# Voltage-driven runaway of a thermally activated diamond resistor

**The line under comment.** A resistor has conductance $G(T)=G_0\,e^{-E_a/(k_BT)}$ and is held at fixed voltage $V$. As $V$ is raised slowly from zero, runaway begins at

$$T_c=\frac{E_a}{2k_B}\left[1-\sqrt{1-\frac{4k_BT_0}{E_a}}\,\right],\qquad V_c^2=\frac{(T_c-T_0)\,e^{E_a/(k_BT_c)}}{R_{th}G_0},$$

provided $E_a>4k_BT_0$. For $E_a\le 4k_BT_0$ there is no thermal jump at any voltage.

**Conventions.** $T$ is the absolute temperature of the resistor, taken as uniform, and $T_0$ is that of its heat sink. $R_{th}$ is the thermal resistance between them, $C$ the heat capacity of the resistor, and $\tau=R_{th}C$. The quantities $G_0$, $E_a$, $R_{th}$ and $C$ are positive constants. Conduction is ohmic, and the source has no series resistance. The abbreviation $\theta=E_a/k_B$ is a temperature. A thermal jump is a discontinuous change of the steady temperature under a slow change of the drive.

## Comment 1, on "fixed voltage"

**Problem.** Describe all steady states by one curve. Then show that a fixed current $I$ gives no jump for any $E_a$.

**Solution.** In a steady state the heat carried to the sink equals the electrical power:

$$\frac{T-T_0}{R_{th}}=V^2G_0\,e^{-\theta/T}.$$

This cannot be solved for $T$ in elementary functions, but it can be solved for $V^2$:

$$V^2R_{th}G_0=F(T),\qquad F(T)=(T-T_0)\,e^{\theta/T}. \tag{1}$$

Each $T>T_0$ is therefore the steady temperature for one positive voltage. The converse can fail, because $F$ is a product of a rising and a falling factor. Where $F$ is not monotonic, one voltage belongs to several temperatures.

At fixed current the power is $I^2/G$, and the balance becomes

$$\frac{I^2R_{th}}{G_0}=(T-T_0)\,e^{-\theta/T}.$$

Both factors on the right now rise with $T$. The product runs from zero to infinity, so each current has one steady temperature, which varies continuously with $I$. The jump thus requires the voltage drive.

## Comment 2, on the minus sign and the number 4

**Problem.** Find the turning points of $F$, decide which is the maximum, and settle the case $E_a=4k_BT_0$.

**Solution.** Differentiation of (1) gives

$$F'(T)=e^{\theta/T}\,[1-g(T)],\qquad g(T)=\frac{\theta\,(T-T_0)}{T^2}. \tag{2}$$

All information on turning points sits in $g$. Its derivative is

$$g'(T)=\frac{\theta\,(2T_0-T)}{T^3},$$

so $g$ rises from zero at $T_0$ to a peak at $2T_0$ and then falls back towards zero. The peak value is

$$g(2T_0)=\frac{\theta}{4T_0}=\frac{E_a}{4k_BT_0}.$$

This is the origin of the number 4. Three cases follow.

- **$\theta<4T_0$.** Here $g<1$ everywhere, and $F$ rises strictly.
- **$\theta=4T_0$.** Here $g=1$ at the single point $2T_0$. The slope of $F$ vanishes there but does not change sign, so $F$ still rises strictly. The formula for $T_c$ returns $2T_0$, yet the steady temperature remains a continuous function of voltage.
- **$\theta>4T_0$.** Here $g$ crosses 1 twice, once on each side of $2T_0$.

In the third case $g=1$ means $T^2-\theta T+\theta T_0=0$, with the roots

$$T_\pm=\frac{\theta}{2}(1\pm s),\qquad s=\sqrt{1-\frac{4T_0}{\theta}},\qquad T_0<T_-<2T_0<T_+. \tag{3}$$

By (2), $F$ rises up to $T_-$, falls between $T_-$ and $T_+$, and rises again beyond $T_+$. The maximum is at $T_-$. A voltage raised from zero starts at $T=T_0$ and meets this maximum first, so $T_c=T_-$, the root with the minus sign.

## Comment 3, on "runaway begins"

**Problem.** A turning point of a curve of steady states is a statement about statics. Show from the heat equation of the resistor that the temperature does leave the lower branch, and bound the jump from below.

**Solution.** The time-dependent balance is

$$C\frac{dT}{dt}=V^2G_0\,e^{-\theta/T}-\frac{T-T_0}{R_{th}}.$$

Multiplication by $R_{th}$ and use of $F$ give

$$\tau\frac{dT}{dt}=e^{-\theta/T}\left[V^2R_{th}G_0-F(T)\right]. \tag{4}$$

Let $\delta$ be a small deviation from a steady state. The bracket vanishes in that state, so its derivative alone contributes:

$$\tau\frac{d\delta}{dt}=-e^{-\theta/T}F'(T)\,\delta=(g-1)\,\delta.$$

The function $g$ is therefore the electrothermal loop gain: a temperature rise $\delta$ adds power that would sustain a rise $g\delta$. States with $g<1$ are stable, and states with $g>1$ are unstable. For $\theta>4T_0$ the branches below $T_-$ and above $T_+$ are stable, and the one between them is unstable.

Now let $V>V_c$, which means $V^2R_{th}G_0>F(T_-)$. On the whole interval $T_0\le T\le T_+$ the function $F$ does not exceed $F(T_-)$. The bracket in (4) is then positive throughout, and the temperature climbs past $T_+$. It stops on the upper branch, where $F$ grows without bound and meets the drive again. The jump is thus larger than

$$T_+-T_-=\theta s=\sqrt{\theta^2-4\theta T_0}.$$

This bound tends to zero as $\theta$ falls to $4T_0$, in agreement with the absence of a jump at equality.

## Comment 4, on the threshold voltage

**Problem.** $G_0$ is the limit of $G$ at infinite temperature. Rewrite $V_c$ with the conductance $G_b=G(T_0)$ of the unheated resistor. By what factor has the conductance grown when runaway begins?

**Solution.** The condition $g(T_c)=1$ reads

$$T_c-T_0=\frac{T_c^2}{\theta}. \tag{5}$$

It simplifies the exponent as well:

$$\frac{\theta}{T_0}-\frac{\theta}{T_c}=\frac{\theta\,(T_c-T_0)}{T_0T_c}=\frac{T_c}{T_0}.$$

Hence

$$\frac{G(T_c)}{G_b}=e^{T_c/T_0},\qquad V_c^2=\frac{T_c^2}{\theta R_{th}G_b}\,e^{-T_c/T_0}. \tag{6}$$

By (3), $T_c/T_0$ lies between 1 and 2. At the onset the conductance has therefore grown by a factor between $e$ and $e^2$, whatever the values of $R_{th}$ and $G_0$.

For $\theta\gg T_0$ the expansion of the square root gives

$$T_c=T_0\left[1+\frac{T_0}{\theta}+2\left(\frac{T_0}{\theta}\right)^2+\dots\right].$$

The leading temperature rise is $k_BT_0^2/E_a$, and the growth factor tends to $e$.

## Comment 5, on the time that runaway takes

**Problem.** At $t=0$ the voltage is switched on with $V^2=(1+\varepsilon)V_c^2$ and $\varepsilon>0$. Find the leading time for the passage from $T_0$ to a fixed temperature $T_f$ with $T_c<T_f\le T_+$ as $\varepsilon\to0$.

**Solution.** With $V_c$ inserted, (4) becomes $\tau\,dT/dt=h(T)$, where

$$h(T)=(1+\varepsilon)(T_c-T_0)\,e^{\theta/T_c-\theta/T}-(T-T_0). \tag{7}$$

At $\varepsilon=0$ both $h$ and $h'$ vanish at $T_c$. The second derivative follows with (5):

$$h''(T_c)=(T_c-T_0)\left[\frac{\theta^2}{T_c^4}-\frac{2\theta}{T_c^3}\right]=\frac{\theta-2T_c}{T_c^2}=\frac{\theta s}{T_c^2}.$$

The last step uses $2T_c=\theta(1-s)$. Near $T_c$, with $u=T-T_c$, the leading terms are

$$\tau\frac{du}{dt}=\varepsilon\,\frac{T_c^2}{\theta}+\frac{\theta s}{2T_c^2}\,u^2.$$

Away from $T_c$ the integrand $1/h$ stays bounded as $\varepsilon\to0$, so the growing part of the time comes from the neighbourhood of $T_c$. There the limits of integration may be moved to infinity. With $\int_{-\infty}^{\infty}du/(a+bu^2)=\pi/\sqrt{ab}$ and $ab=\varepsilon s/2$,

$$t\simeq\pi\tau\sqrt{\frac{2}{s\,\varepsilon}}. \tag{8}$$

The ratio of the two sides tends to 1 as $\varepsilon\to0$. A voltage pulse slightly above $V_c$ can thus end before the temperature has passed $T_c$, and the resistor then cools back to $T_0$.

## Comment 6, on the "effective" activation energy

**Problem.** A p-type semiconductor holds acceptors of density $N_A$ and ionization energy $E_A$, and fewer compensating donors of density $N_D$, all ionized. The hole gas is nondegenerate. Take the hole mobility and the prefactor $K_0$ of the mass-action law as constants. Find the local activation energy of the conductance and the runaway condition that replaces $g=1$.

**Solution.** Neutrality makes the density of ionized acceptors $p+N_D$. The mass-action law for hole, ionized acceptor and neutral acceptor is then

$$\frac{p\,(p+N_D)}{N_A-N_D-p}=K_0\,e^{-E_A/(k_BT)}. \tag{9}$$

Take the logarithm and differentiate with respect to $T$:

$$\frac{dp}{dT}\left[\frac1p+\frac1{p+N_D}+\frac1{N_A-N_D-p}\right]=\frac{E_A}{k_BT^2}.$$

Since $G\propto p$, the local activation energy is

$$E_{loc}=k_BT^2\,\frac{d\ln p}{dT}=\frac{E_A}{1+\dfrac{p}{p+N_D}+\dfrac{p}{N_A-N_D-p}}. \tag{10}$$

For $N_D\ll p\ll N_A$ the denominator is 2, and $E_a=E_A/2$. This is the weakly compensated regime. For $p\ll N_D$, with $N_A-N_D$ much larger than $p$, the denominator is 1, and $E_a=E_A$. Near full ionization the last term grows, and $E_{loc}$ falls towards zero.

For a general $G(T)$ the steady states obey $V^2R_{th}=(T-T_0)/G(T)$. The logarithmic derivative of the right side vanishes where

$$g(T)=(T-T_0)\,\frac{d\ln G}{dT}=\frac{(T-T_0)\,E_{loc}(T)}{k_BT^2}=1. \tag{11}$$

The first crossing above $T_0$ is the onset of runaway.

## Comment 7, on boron-doped diamond

**Problem.** A model resistor of weakly compensated boron-doped diamond has an assumed effective activation energy of 0.18 eV. Its assumed thermal resistance is 20 K/W, and its assumed conductance at 300 K is 0.01 mA/V. Find the onset at sink temperatures of 300, 400 and 500 K, and the delay at an overvoltage of 1 %. Then test the activated law against (9), with assumed densities $N_A$ = 10¹⁸ cm⁻³, $N_D$ = 10¹³ cm⁻³ and $K_0$ = 5 × 10¹⁸ cm⁻³.

**Solution.** The activation temperature is $\theta$ = 2089 K. The activated law has a jump for sink temperatures below $\theta/4$ = 522 K, which covers all three cases. With the same $G_0$ in each row, (3) and (1) give:

| $T_0$ (K) | $T_c$ (K) | $T_c-T_0$ (K) | $V_c$ (V) |
|---|---|---|---|
| 300 | 363 | 63.1 | 307 |
| 400 | 539 | 139 | 178 |
| 500 | 829 | 329 | 139 |

From row to row the permitted temperature rise grows while the threshold voltage falls. The warmer resistor conducts better and reaches its larger rise at a lower voltage.

The plot below shows the steady-state voltage from (1) against the temperature rise for the three sink temperatures of the table and for 600 K, with $E_a$ = 0.18 eV, $R_{th}$ = 20 K/W and $G_0$ = 10.6 mA/V held fixed. The maximum of each curve is the onset of runaway, and the falling part beyond it is the unstable branch. This part is shallow at 500 K and absent at 600 K, where the voltage only rises.

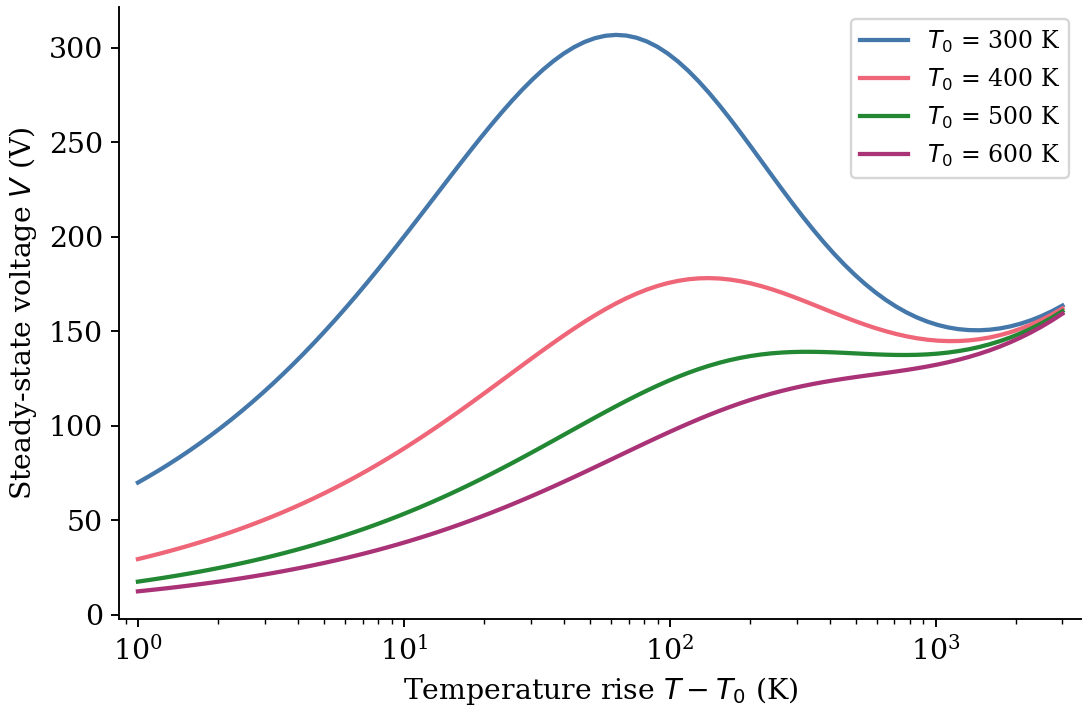

In the first row the power at the onset is 3.16 W and the current is 10.3 mA. The conductance has grown by the factor $e^{T_c/T_0}$ = 3.35.

**Delay.** An overvoltage of 1 % means $\varepsilon$ = 0.0201. At a sink temperature of 300 K, (8) gives a passage time of 38.8 $\tau$. Numerical integration of $1/h$ from (7), between 300 K and 500 K, gives 34.4 $\tau$.

**Test of the activated law at 300 K.** The acceptor energy that belongs to $E_a$ is $E_A=2E_a$ = 0.36 eV. Equation (9) gives $N_D/p$ = 0.0047 at $T_0$ and $p/N_A$ = 0.0071 at $T_c$, so both inequalities of the weakly compensated regime hold on the lower branch. Condition (11) with the full $E_{loc}$ puts the onset at 363.4 K and 306.9 V. The activated law gives 363.1 K and 306.7 V.

**The upper branch.** At the same threshold the activated law places the hot state at 1.80 × 10⁴ K. Its hole density there, $\sqrt{K_0N_A}\,e^{-\theta/T}$, would be 1.99 × 10¹⁸ cm⁻³, which exceeds $N_A$. The premise $p\ll N_A$ has failed, so this temperature is no prediction for the doped model. The onset does not depend on it.

**Test at 500 K.** The peak gain of the activated law is $\theta/(4T_0)$ = 1.04, just enough for a jump. With the full $E_{loc}$ the largest gain between $T_0$ and $3T_0$ is 0.919. Beyond $3T_0$ the factor $(T-T_0)/T^2$ is at most $2/(9T_0)$. The denominator in (10) is at least $1+p/(p+N_D)$ taken at $T_0$, because $p$ rises with $T$. The gain there is therefore at most 0.928. It stays below 1 at all temperatures, and the jump listed in the third row of the table disappears.

For these assumed dopings the ionization of the acceptors thus removes the runaway at a sink temperature below $E_a/(4k_B)$. At 300 K it leaves the runaway in place, with the onset given by the line under comment to within 0.077 % in absolute temperature.